Dear colleague,

Suppose that a species A is in steady state, that it is lost at a rate proportional to its own concentration, and that a second species B takes part in steps that produce A but in none that consume it. Removing B then lowers the concentration of A by the fraction of A's production that ran through B. I derive this below, show which coupling coefficient equals that fraction and which equals half of it, follow an error along a chain of species, and apply the results to the oxygen atoms in a wafer-cleaning chamber.

## Premises and definitions

The gas is well mixed and its temperature is fixed. Each step $i$ is written as irreversible, with rate $w_i\ge 0$; a reverse reaction is listed as a step of its own. The net stoichiometric coefficient $\nu_{A,i}$ is the number of A formed minus the number consumed in step $i$. Production and consumption of A are

$$P_A=\sum_{\nu_{A,i}>0}\nu_{A,i}w_i,\qquad C_A=\sum_{\nu_{A,i}<0}|\nu_{A,i}|\,w_i .$$

Let $\delta_{B,i}=1$ if B stands on either side of step $i$, and $\delta_{B,i}=0$ otherwise. The parts of $P_A$ and $C_A$ that involve B are

$$P_{AB}=\sum_{\nu_{A,i}>0}\nu_{A,i}w_i\,\delta_{B,i},\qquad C_{AB}=\sum_{\nu_{A,i}<0}|\nu_{A,i}|\,w_i\,\delta_{B,i}.$$

Two coefficients measure how strongly A depends on B. The directed relation graph (DRG) uses

$$d_{AB}=\frac{\sum_i|\nu_{A,i}w_i|\,\delta_{B,i}}{\sum_i|\nu_{A,i}w_i|}=\frac{P_{AB}+C_{AB}}{P_A+C_A},$$

and the directed relation graph with error propagation (DRGEP) uses

$$r_{AB}=\frac{\left|\sum_i\nu_{A,i}w_i\,\delta_{B,i}\right|}{\max(P_A,C_A)}=\frac{|P_{AB}-C_{AB}|}{\max(P_A,C_A)} .$$

The second form in each line follows by splitting the sum into terms with positive and negative $\nu_{A,i}$.

For the removal of B I assume the following.

1. $P_A>0$, and $P_A$ does not depend on $c_A$.
2. $C_A=L_Ac_A$, where $L_A>0$ does not depend on $c_A$.
3. No step that consumes A involves B, so $C_{AB}=0$.
4. All species other than A and B keep their concentrations when B is removed.

## The error of removing B

The balance of A in the full mechanism is

$$\frac{dc_A}{dt}=P_A-L_Ac_A .$$

Setting the left side to zero gives the steady state $c_A=P_A/L_A$.

Now delete every step that contains B. Production loses $P_{AB}$. The remaining production steps keep their rates, because these depend neither on A (premise 1) nor on B, and the other concentrations are held (premise 4). The loss coefficient $L_A$ is unchanged, because no loss step was deleted (premise 3). The concentration $c_A'(t)$ in the reduced mechanism therefore obeys

$$\frac{dc_A'}{dt}=P_A-P_{AB}-L_Ac_A' .$$

Starting from the old steady state, the solution is

$$c_A'(t)=\frac{P_A-P_{AB}}{L_A}+\frac{P_{AB}}{L_A}\,e^{-L_At}.$$

The first term is the new steady state. The second equals the initial excess over it and decays because $L_A>0$. The relative change after the decay is

$$\frac{c_A'(\infty)-c_A}{c_A}=\frac{(P_A-P_{AB})/L_A}{P_A/L_A}-1=-\frac{P_{AB}}{P_A}.$$

The loss coefficient has cancelled: you need the production budget of A, not its lifetime.

To compare this with the coefficients, evaluate both in the steady state of the full mechanism. There $C_A=P_A$, so $\max(P_A,C_A)=P_A$ and $P_A+C_A=2P_A$. With $C_{AB}=0$,

$$r_{AB}=\frac{P_{AB}}{P_A},\qquad d_{AB}=\frac{P_{AB}}{2P_A}.$$

Hence

$$\boxed{\;\left|\frac{c_A'(\infty)-c_A}{c_A}\right|=r_{AB}=2\,d_{AB}\;}$$

The factor 2 arises because the DRG denominator counts the turnover of A twice, once as production and once as consumption. To keep the error below $\varepsilon$, you need $r_{AB}<\varepsilon$, or equivalently $d_{AB}<\varepsilon/2$.

## When B also takes part in the loss

Drop premise 3 and write $\pi=P_{AB}/P_A$ and $\gamma=C_{AB}/C_A$ for the two fractions that involve B. Deleting B leaves production $(1-\pi)P_A$ and loss coefficient $(1-\gamma)L_A$. For $\gamma<1$ the new steady state gives

$$\frac{c_A'(\infty)-c_A}{c_A}=\frac{1-\pi}{1-\gamma}-1=\frac{\gamma-\pi}{1-\gamma}.$$

The coefficient is now $r_{AB}=|\pi-\gamma|$, so the size of the error is $r_{AB}/(1-\gamma)$. This is at least $r_{AB}$, and larger whenever $\gamma>0$ and $\pi\ne\gamma$.

The plot below shows the size of the error and the coefficient $r_{AB}$ against $\gamma$, with $\pi$ held at 3/4. The two agree at $\gamma=0$ and both vanish at $\gamma=\pi$. Beyond that point the error climbs far above the coefficient.

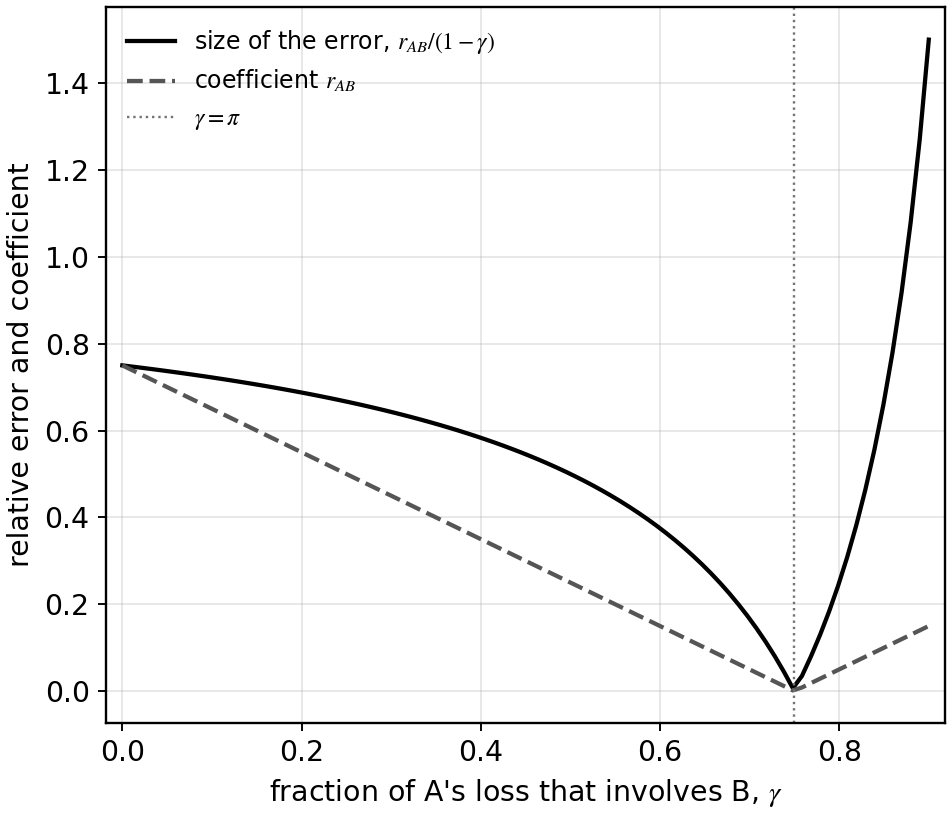

For $\gamma=1$ and $\pi<1$ no loss remains while some production does. Then $c_A'$ grows without limit, although $r_{AB}=1-\pi$ may be small. A small coefficient certifies a small error under premise 3, and you should check that premise before you use it.

## How an error travels along a path

Next, let the concentration of a source species S be wrong by a relative amount $x_S$, and ask for the resulting error of a target T. The species between them, and T itself, are in steady state. For each such species A let

$$L_Ac_A=P_A=s_A+\sum_B a_{AB}c_B ,$$

where the sum runs over the species B that feed A. The premises are these:

- $L_A$, $s_A$ and $a_{AB}$ contain held concentrations only.
- Each production step of A involves at most one species whose concentration changes, apart from A.
- A feeding species is a reactant in every production step of A that contains it.
- No feeding species takes part in the loss of A.
- The feeding relations form no closed loop.
- Species that S does not feed, directly or through others, keep their concentrations.

Let $c_B$ change to $(1+x_B)c_B$, and let $c_A$ settle at $(1+x_A)c_A$. The new balance is

$$L_Ac_A(1+x_A)=s_A+\sum_Ba_{AB}c_B(1+x_B).$$

Subtract the old balance and divide by $L_Ac_A=P_A$:

$$x_A=\sum_B\frac{a_{AB}c_B}{P_A}\,x_B=\sum_B r_{AB}\,x_B .$$

The last equality holds because B is a reactant in every production step of A that contains it, so that $a_{AB}c_B=P_{AB}$, and because B is absent from A's loss, so that $C_{AB}=0$.

Apply this relation first to T, then to the species that feed T, and so on. Since there are no loops, the substitution ends after finitely many steps, at S or at species with no error. Each way of arriving at S contributes one product:

$$x_T=x_S\sum_{\text{paths}}\;\prod_{\text{edges of the path}}r_{AB}.$$

With a single path, the error is multiplied by the product of the coefficients along it. With several paths, the products add. DRGEP keeps the largest product,

$$R_{TS}=\max_{\text{paths}}\prod_{\text{edges of the path}} r_{AB}.$$

All products are non-negative, so their sum is at least the largest of them, and for $N$ paths it is at most $N$ times the largest:

$$R_{TS}\,|x_S|\le|x_T|\le N\,R_{TS}\,|x_S| .$$

The maximum thus ranks the strongest route and bounds the error from below; the sum gives the error itself.

These balances are linear, so $x_S$ need not be small. If instead a feeding rate is proportional to $c_B^m$, its relative change is $(1+x_B)^m-1$, which is $m\,x_B$ to first order. For small errors that edge then carries $m\,r_{AB}$ in place of $r_{AB}$.

## The oxygen atoms in a wafer-cleaning chamber

Take a model ultraviolet–ozone chamber that runs the Chapman cycle, with the excited oxygen atom O* counted as a species of its own. The model contains these steps and no wall loss:

| Step | Rate |
|---|---|
| $\mathrm{O_2}+h\nu'\to 2\,\mathrm{O}$ | $J_1c_{\mathrm{O_2}}$ |
| $\mathrm{O}+\mathrm{O_2}+\mathrm{M}\to\mathrm{O_3}+\mathrm{M}$ | $k_2c_{\mathrm O}c_{\mathrm{O_2}}c_{\mathrm M}$ |
| $\mathrm{O_3}+h\nu\to\mathrm{O_2}+\mathrm{O}$ | $J_gc_{\mathrm{O_3}}$ |
| $\mathrm{O_3}+h\nu\to\mathrm{O_2}+\mathrm{O^*}$ | $J_*c_{\mathrm{O_3}}$ |
| $\mathrm{O^*}+\mathrm{M}\to\mathrm{O}+\mathrm{M}$ | $k_qc_{\mathrm{O^*}}c_{\mathrm M}$ |
| $\mathrm{O}+\mathrm{O_3}\to 2\,\mathrm{O_2}$ | $k_5c_{\mathrm O}c_{\mathrm{O_3}}$ |

Here M is any gas molecule, and $h\nu'$ and $h\nu$ are two separate lamp bands. The gas feed holds $c_{\mathrm M}$, $c_{\mathrm{O_2}}$ and $c_{\mathrm{O_3}}$ fixed.

The two fillings have the densities of an isothermal model atmosphere at altitudes $z$ of 20 km and 50 km, $c_{\mathrm M}=n_0e^{-z/H}$, with assumed $n_0=$ 3 × 10¹⁹ $\mathrm{cm^{-3}}$ and scale height $H=$ 7 km. The $\mathrm{O_2}$ mole fraction is assumed to be 0.21. The assumed rate constants are $k_2=$ 10⁻³³ $\mathrm{cm^6\,s^{-1}}$, $k_q=$ 3 × 10⁻¹¹ $\mathrm{cm^3\,s^{-1}}$ and $k_5=$ 1.5 × 10⁻¹⁵ $\mathrm{cm^3\,s^{-1}}$. The remaining assumed parameters are:

| Assumed parameter | 20 km filling | 50 km filling |
|---|---|---|
| $c_{\mathrm{O_3}}$ in $\mathrm{cm^{-3}}$ | 4 × 10¹² | 7 × 10¹⁰ |
| $J_1$ in $\mathrm{s^{-1}}$ | 2 × 10⁻¹⁴ | 10⁻⁹ |
| $J_g$ in $\mathrm{s^{-1}}$ | 4 × 10⁻⁴ | 3 × 10⁻³ |
| $J_*$ in $\mathrm{s^{-1}}$ | 2 × 10⁻⁵ | 5 × 10⁻³ |

**Removing O\*.** In steady state O* is quenched as fast as it is formed, $k_qc_{\mathrm{O^*}}c_{\mathrm M}=J_*c_{\mathrm{O_3}}$. The budget of O is therefore

$$P_{\mathrm O}=2J_1c_{\mathrm{O_2}}+J_gc_{\mathrm{O_3}}+J_*c_{\mathrm{O_3}},\qquad L_{\mathrm O}=k_2c_{\mathrm{O_2}}c_{\mathrm M}+k_5c_{\mathrm{O_3}} .$$

O* takes part in no loss step of O, so all four premises hold and

$$r_{\mathrm{O,O^*}}=\frac{J_*c_{\mathrm{O_3}}}{P_{\mathrm O}} .$$

| Result of the model | 20 km filling | 50 km filling |
|---|---|---|
| $c_{\mathrm M}$ in $\mathrm{cm^{-3}}$ | 1.72 × 10¹⁸ | 2.37 × 10¹⁶ |
| $c_{\mathrm O}=P_{\mathrm O}/L_{\mathrm O}$ in $\mathrm{cm^{-3}}$ | 2.69 × 10⁶ | 4.82 × 10⁹ |
| $c_{\mathrm O}$ after removing O*, in $\mathrm{cm^{-3}}$ | 2.57 × 10⁶ | 1.86 × 10⁹ |
| DRGEP coefficient $r_{\mathrm{O,O^*}}$ | 0.0476 | 0.614 |
| DRG coefficient $d_{\mathrm{O,O^*}}$ | 0.0238 | 0.307 |

Removing O* lowers $c_{\mathrm O}$ by 4.76 % in the first filling and by 61.4 % in the second. If you accept an error of 10 %, you may drop O* in the first and must keep it in the second.

**Dimming the lamp.** Let the photon flux in the $h\nu$ band fall by 20 %, with both $J_g$ and $J_*$ proportional to it. Treat this flux as the source S. It reaches O along two paths: directly, with coefficient $J_gc_{\mathrm{O_3}}/P_{\mathrm O}$, and through O*, with coefficient $1\cdot r_{\mathrm{O,O^*}}$, since all production of O* uses this band. In the 50 km filling the two products are 0.368 and 0.614. Their sum lowers $c_{\mathrm O}$ by 19.7 %, whereas the largest product alone would give 12.3 %.

**Removing ozone.** Every loss step of O contains $\mathrm{O_3}$, as product or reactant, so here $\gamma=1$ and premise 3 fails. The direct coefficient is

$$r_{\mathrm{O,O_3}}=1-\frac{J_gc_{\mathrm{O_3}}}{P_{\mathrm O}},$$

which is 0.0476 in the 20 km filling and so lies below your tolerance. Yet without $\mathrm{O_3}$ no loss of O remains. Once the leftover O* has been quenched, $dc_{\mathrm O}/dt=2J_1c_{\mathrm{O_2}}>0$, and the steady state is gone. In this model the same tolerance that lets you drop O* at 20 km does not let you drop ozone.